Cube, cubo-octahedron or octahedron: what the size of the seed changes

A diamond crystal that grows from a point, bounded by {100} and {111} facets advancing at normal speeds v₁₀₀ and v₁₁₁, has a shape fixed by the growth parameter

α = √3 v₁₀₀/v₁₁₁.

It is a cube for α ≤ 1, a cubo-octahedron for 1 < α < 3 and an octahedron for α ≥ 3. Here "cubo-octahedron" means any shape that shows both kinds of facet. The assumption examined below is the start from a point. At each "Predict", write down an answer before reading on.

1. Premises and geometry

The result rests on three premises.

(i) The crystal is the region enclosed by six {100} planes and eight {111} planes, arranged with cubic symmetry about a fixed centre.

(ii) Each plane moves outward along its normal at a constant positive speed, the same for all planes of a family. A plane that touches the crystal at a corner, or lies outside it, moves at that speed too, so a new facet opens without delay.

(iii) At time t = 0 all fourteen planes pass through the centre.

Put the origin at the centre and the axes along the cube axes. Let a be the distance from the origin to a {100} plane and b the distance to a {111} plane. The unit normal of the (111) plane is (1, 1, 1)/√3, so the crystal is the set of points with

|x|, |y|, |z| ≤ a and |x| + |y| + |z| ≤ √3 b. (1)

The first condition describes a cube and the second an octahedron. Their overlap depends, apart from scale, on one number, the shape parameter

A = √3 a/b. (2)

Predict: at which A do the {111} planes begin to cut the cube, and at which A do the {100} facets disappear?

At the cube corner (a, a, a) the sum of the coordinates is 3a. The corner is cut off when

ℓ = 3a − √3 b = 3a(1 − 1/A)

is positive, that is, for A > 1. The tip of the octahedron lies at (√3 b, 0, 0). It is cut off by a {100} plane when

m = √3 b − a = a(3/A − 1)

is positive, that is, for A < 3. The body is therefore a cube for A ≤ 1, an octahedron for A ≥ 3, and shows both facet families in between.

For 1 < A ≤ 3/2, the length ℓ is the piece removed from each end of a cube edge. The edge has length 2a, so neighbouring cuts meet when ℓ = a, at A = 3/2. That body, with six squares and eight triangles, is the Archimedean cuboctahedron.

2. Where the assumption enters

Predict: the limits just found are limits on A, a ratio of distances. Which step turns them into limits on α, a ratio of speeds?

Premises (ii) and (iii) give a = v₁₀₀t and b = v₁₁₁t. The time cancels in (2), leaving A = α at every t > 0. This is the step that uses the start from a point. Premise (ii) makes the distances linear in time, and premise (iii) removes their constant terms.

Now replace (iii) by a seed of finite size.

(iii′) At t = 0 the crystal is a body of the form (1) with distances a₀ and b₀, and all fourteen planes touch it.

Touching requires ℓ ≥ 0 and m ≥ 0, so the seed's shape parameter A₀ = √3 a₀/b₀ lies in the range 1 ≤ A₀ ≤ 3. A cubic seed has A₀ = 1 and an octahedral seed has A₀ = 3.

Measure the progress of growth by the advance of the {100} planes, d = v₁₀₀t. Since v₁₁₁ = √3 v₁₀₀/α,

a = a₀ + d, b = √3 (a₀/A₀ + d/α). (3)

The seed size enters through the ratio

ε = a₀/d,

and growth from a point is the case ε = 0.

3. The first correction to the shape

Predict: in the shape parameter A, does the memory of the seed fade exponentially with d, or as a power of d?

Insert (3) into (2):

1/A = (a₀/A₀ + d/α)/(a₀ + d). (4)

So 1/A is a weighted mean of 1/A₀ and 1/α, with weights a₀ and d. As d increases, A moves monotonically from A₀ towards α. With the abbreviation p = α/A₀, equation (4) reads A = α(1 + ε)/(1 + pε), and subtracting α gives

(A − α)/α = (1 − p)ε/(1 + pε). (5)

The term of first order in ε is the correction sought. Writing δ for a first-order change,

δA/α = (1 − α/A₀) a₀/d. (6)

In A, the memory of the seed fades as 1/d. The speeds in premise (ii) do not depend on the shape, so the initial offsets of the planes persist unchanged while the crystal grows around them.

Three consequences follow from (5) and (6). The correction is negative for A₀ < α and positive for A₀ > α. It vanishes at all orders for a seed that already has the steady shape, A₀ = α. Finally, the first-order shift is 1 + pε times the full shift, so its relative error is pε.

4. Do the limits 1 and 3 move?

Predict: take a seed that has {111} facets and grow it at α = 1. Does it become a cube?

Define

k = 3(1 − 1/α), k₀ = 3(1 − 1/A₀),

where 0 ≤ k₀ ≤ 2. With (3), the two lengths of section 1 become

ℓ = k₀a₀ + kd, m = (2 − k₀)a₀ + (2 − k)d. (7)

For 1 < α < 3 we have 0 < k < 2. Both lengths are then positive for every d > 0, and both facet families are present whatever the seed.

For α < 1, k is negative. The seed's {111} facets disappear at d = k₀a₀/|k|, and the crystal is a cube from then on. For α > 3, k exceeds 2. The seed's {100} facets disappear at d = (2 − k₀)a₀/(k − 2), and the crystal is an octahedron from then on.

At α = 1, k is zero and ℓ keeps its initial value k₀a₀. The {111} facets survive at every finite d, although ℓ/a tends to zero. At α = 3 the same happens to the {100} facets, because m stays constant.

The limits 1 and 3 thus hold unchanged for the limiting shape as d → ∞. At the two boundary values, a seed carrying the other facet family approaches the cube or the octahedron without reaching it.

5. The first correction to the {111} growth sectors

The {111} growth sectors are the material laid down by the {111} facets. Let w be their share of the grown volume, the seed excluded. For this section take 1 < α < 3/2 and 1 ≤ A₀ ≤ 3/2. By (4), A then stays between 1 and 3/2, so the crystal is a cube with cut corners throughout growth.

Predict: how do the {111} area and the volume removed from the corners depend on ℓ?

Each of the eight corners loses a tetrahedron with three perpendicular edges of length ℓ and volume ℓ³/6. The cut exposes an equilateral triangle of side √2 ℓ and area √3 ℓ²/2. Each of the six cube faces loses four right triangles of area ℓ²/2. The total areas and the volume are

S₁₁₁ = 4√3 ℓ², S₁₀₀ = 24a² − 12ℓ², V = 8a³ − 4ℓ³/3. (8)

With (3) and (7), these satisfy dV/dt = v₁₀₀S₁₀₀ + v₁₁₁S₁₁₁, so each facet family adds volume at the rate of its area times its speed.

Let u be the running value of the {100} advance. While u increases by du, the {111} planes advance by (√3/α) du. The sector volume is therefore

V₁₁₁ = (12/α) ∫₀ᵈ (k₀a₀ + ku)² du = (4d³/α)(k² + 3kk₀ε + 3k₀²ε²).

The grown volume is V at thickness d minus V of the seed:

ΔV = d³[D + (24 − 4k²k₀)ε + (24 − 4kk₀²)ε²], with D = 8 − 4k³/3.

Their ratio is

w = (4/α)(k² + 3kk₀ε + 3k₀²ε²)/[D + (24 − 4k²k₀)ε + (24 − 4kk₀²)ε²]. (9)

At ε = 0 this gives the share for a crystal grown from a point,

w∞ = 4k²/(αD). (10)

Predict: can the first correction to w be found by putting the corrected A in place of α in (10)?

Expand (9) to find out. To first order, the numerator changes by the fraction 3k₀ε/k and the denominator by the fraction (24 − 4k²k₀)ε/D. Subtract the second from the first over the common denominator kD. The terms in k³k₀ cancel, leaving

δw/w∞ = C(k₀/k − 1)ε, with C = 24/D. (11)

The definitions of k and k₀ give k₀/k − 1 = (1 − α/A₀)/(α − 1). Comparison with (6) then yields

δw/w∞ = G δA/α, with G = C/(α − 1). (12)

The gain G is the same for every seed in the stated range. It diverges as α approaches 1 from above, where w∞ itself goes to zero.

The substitution proposed in the question would give a different gain, the logarithmic derivative of (10):

G′ = d(ln w∞)/d(ln α) = 2/(α − 1) + 3w∞ − 1.

That substitution treats the crystal as if it had had its present shape from the start. The integral for V₁₁₁ runs over all the earlier shapes, and by (4) these lay farther from the steady one. The answer to the question is no.

6. The size of the correction in boron-doped plasma growth

Consider a model of boron-doped plasma growth that obeys (i), (ii) and (iii′), with α = 1.2. Assume a seed of half-width a₀ = 2 µm and a {100} layer thickness d = 40 µm, so that ε = 0.050. The corrections below belong to this model.

Growth from a point would give a cube with cut corners, with ℓ/a = k = 0.50 and a sector share w∞ = 10.6 %. The coefficients are D = 7.83, C = 3.06 and G = 15.3. The substitution of A for α would give the smaller gain G′ = 9.32.

Predict: for a cubic seed, is w above or below w∞, and is its relative change larger or smaller than that of A?

A cubic seed has k₀ = 0, so ℓ = kd by (7). Its {111} triangles and its sector volume are the same as those of a point-grown crystal at the same d. Its {100} faces are larger and add more material, so w falls below w∞.

By (6), A lies below α by 1 % to first order, against 0.943 % from the full expression (5). By (11), w lies below w∞ by 15.3 % to first order, against 13.9 % from the full expression (9). The relative change of the sector share is more than ten times that of the shape parameter.

An Archimedean cuboctahedron as seed, with A₀ = 3/2 and the same a₀, has A₀ > α and reverses both signs. The results are:

Point start: A = 1.2, w = 10.64 %.

Cubic seed, first order: A = 1.1880, w = 9.01 %.

Cubic seed, full: A = 1.1887, w = 9.16 %.

Cuboctahedral seed, first order: A = 1.2120, w = 12.27 %.

Cuboctahedral seed, full: A = 1.2115, w = 12.26 %.

To carry this over to the doping, assume that each sector takes up boron at a fixed concentration: N₁₀₀ in the {100} sectors and rN₁₀₀ in the {111} sectors, with an assumed ratio r = 10. The mean concentration in the grown material is

⟨N⟩ = N₁₀₀[1 + (r − 1)w].

The point start gives ⟨N⟩/N₁₀₀ = 1.96. The cubic seed gives 1.82, which is lower by 6.78 %. The first-order change, (r − 1)δw/[1 + (r − 1)w∞], is a drop of 7.49 %.

Predict: starting from the cubic seed, how thick must the layer be before A, and then w, comes within 1 % of its point-start value?

Call this fractional tolerance τ. For A₀ = 1, equation (5) gives the condition (α − 1)ε/(1 + αε) = τ, with the solution

ε = τ/(α − 1 − ατ).

The shape parameter reaches the tolerance at d = 37.6 µm. For k₀ = 0, equation (9) reduces to w/w∞ = 1/[1 + Cε(1 + ε)]. Setting this equal to 1 − τ and taking the positive root gives

ε = (1/2)[√(1 + 4τ/(C(1 − τ))) − 1].

The sector share reaches the tolerance at d = 609 µm, which is 16.2 times the thickness needed for the shape parameter. Both thicknesses are proportional to the seed half-width a₀.

Both shortfalls fade as 1/d in thick layers, but that of the sector share stays higher by a factor approaching G = 15.3, so it crosses the 1 % line much later. The curves show 1 − w/w∞ and 1 − A/α against d on logarithmic axes, for the cubic seed with a₀ = 2 µm and α = 1.2. The first-order results (6) and (11) are the straight lines, which overestimate the full shortfalls from (5) and (9) in thin layers and merge with them as d grows.

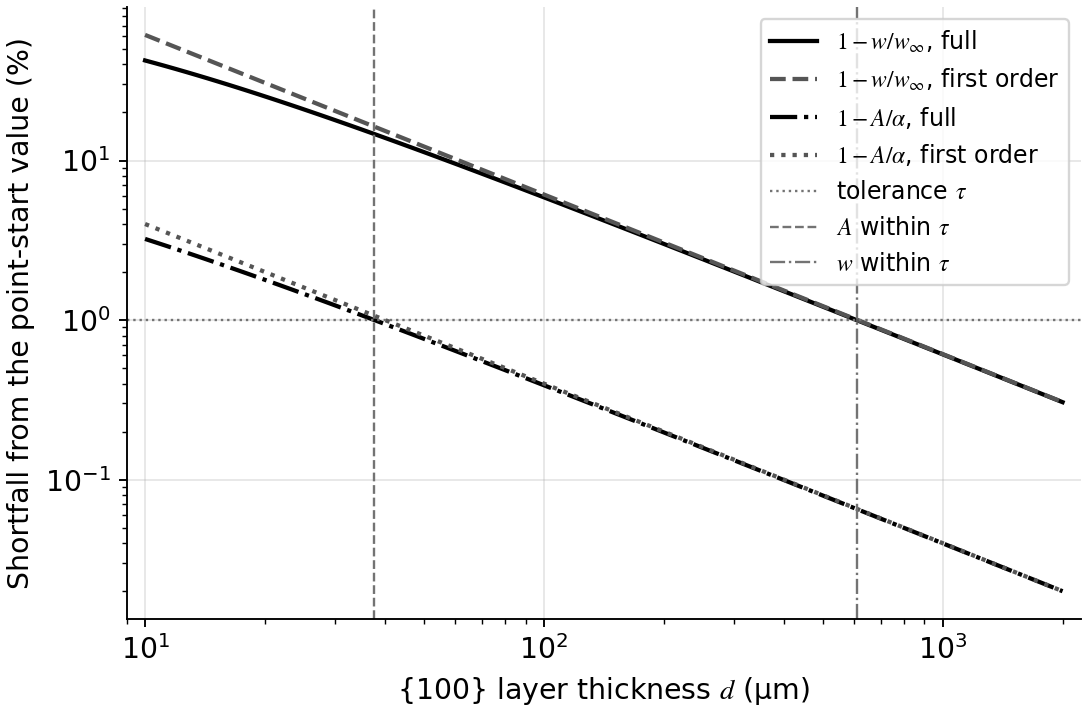

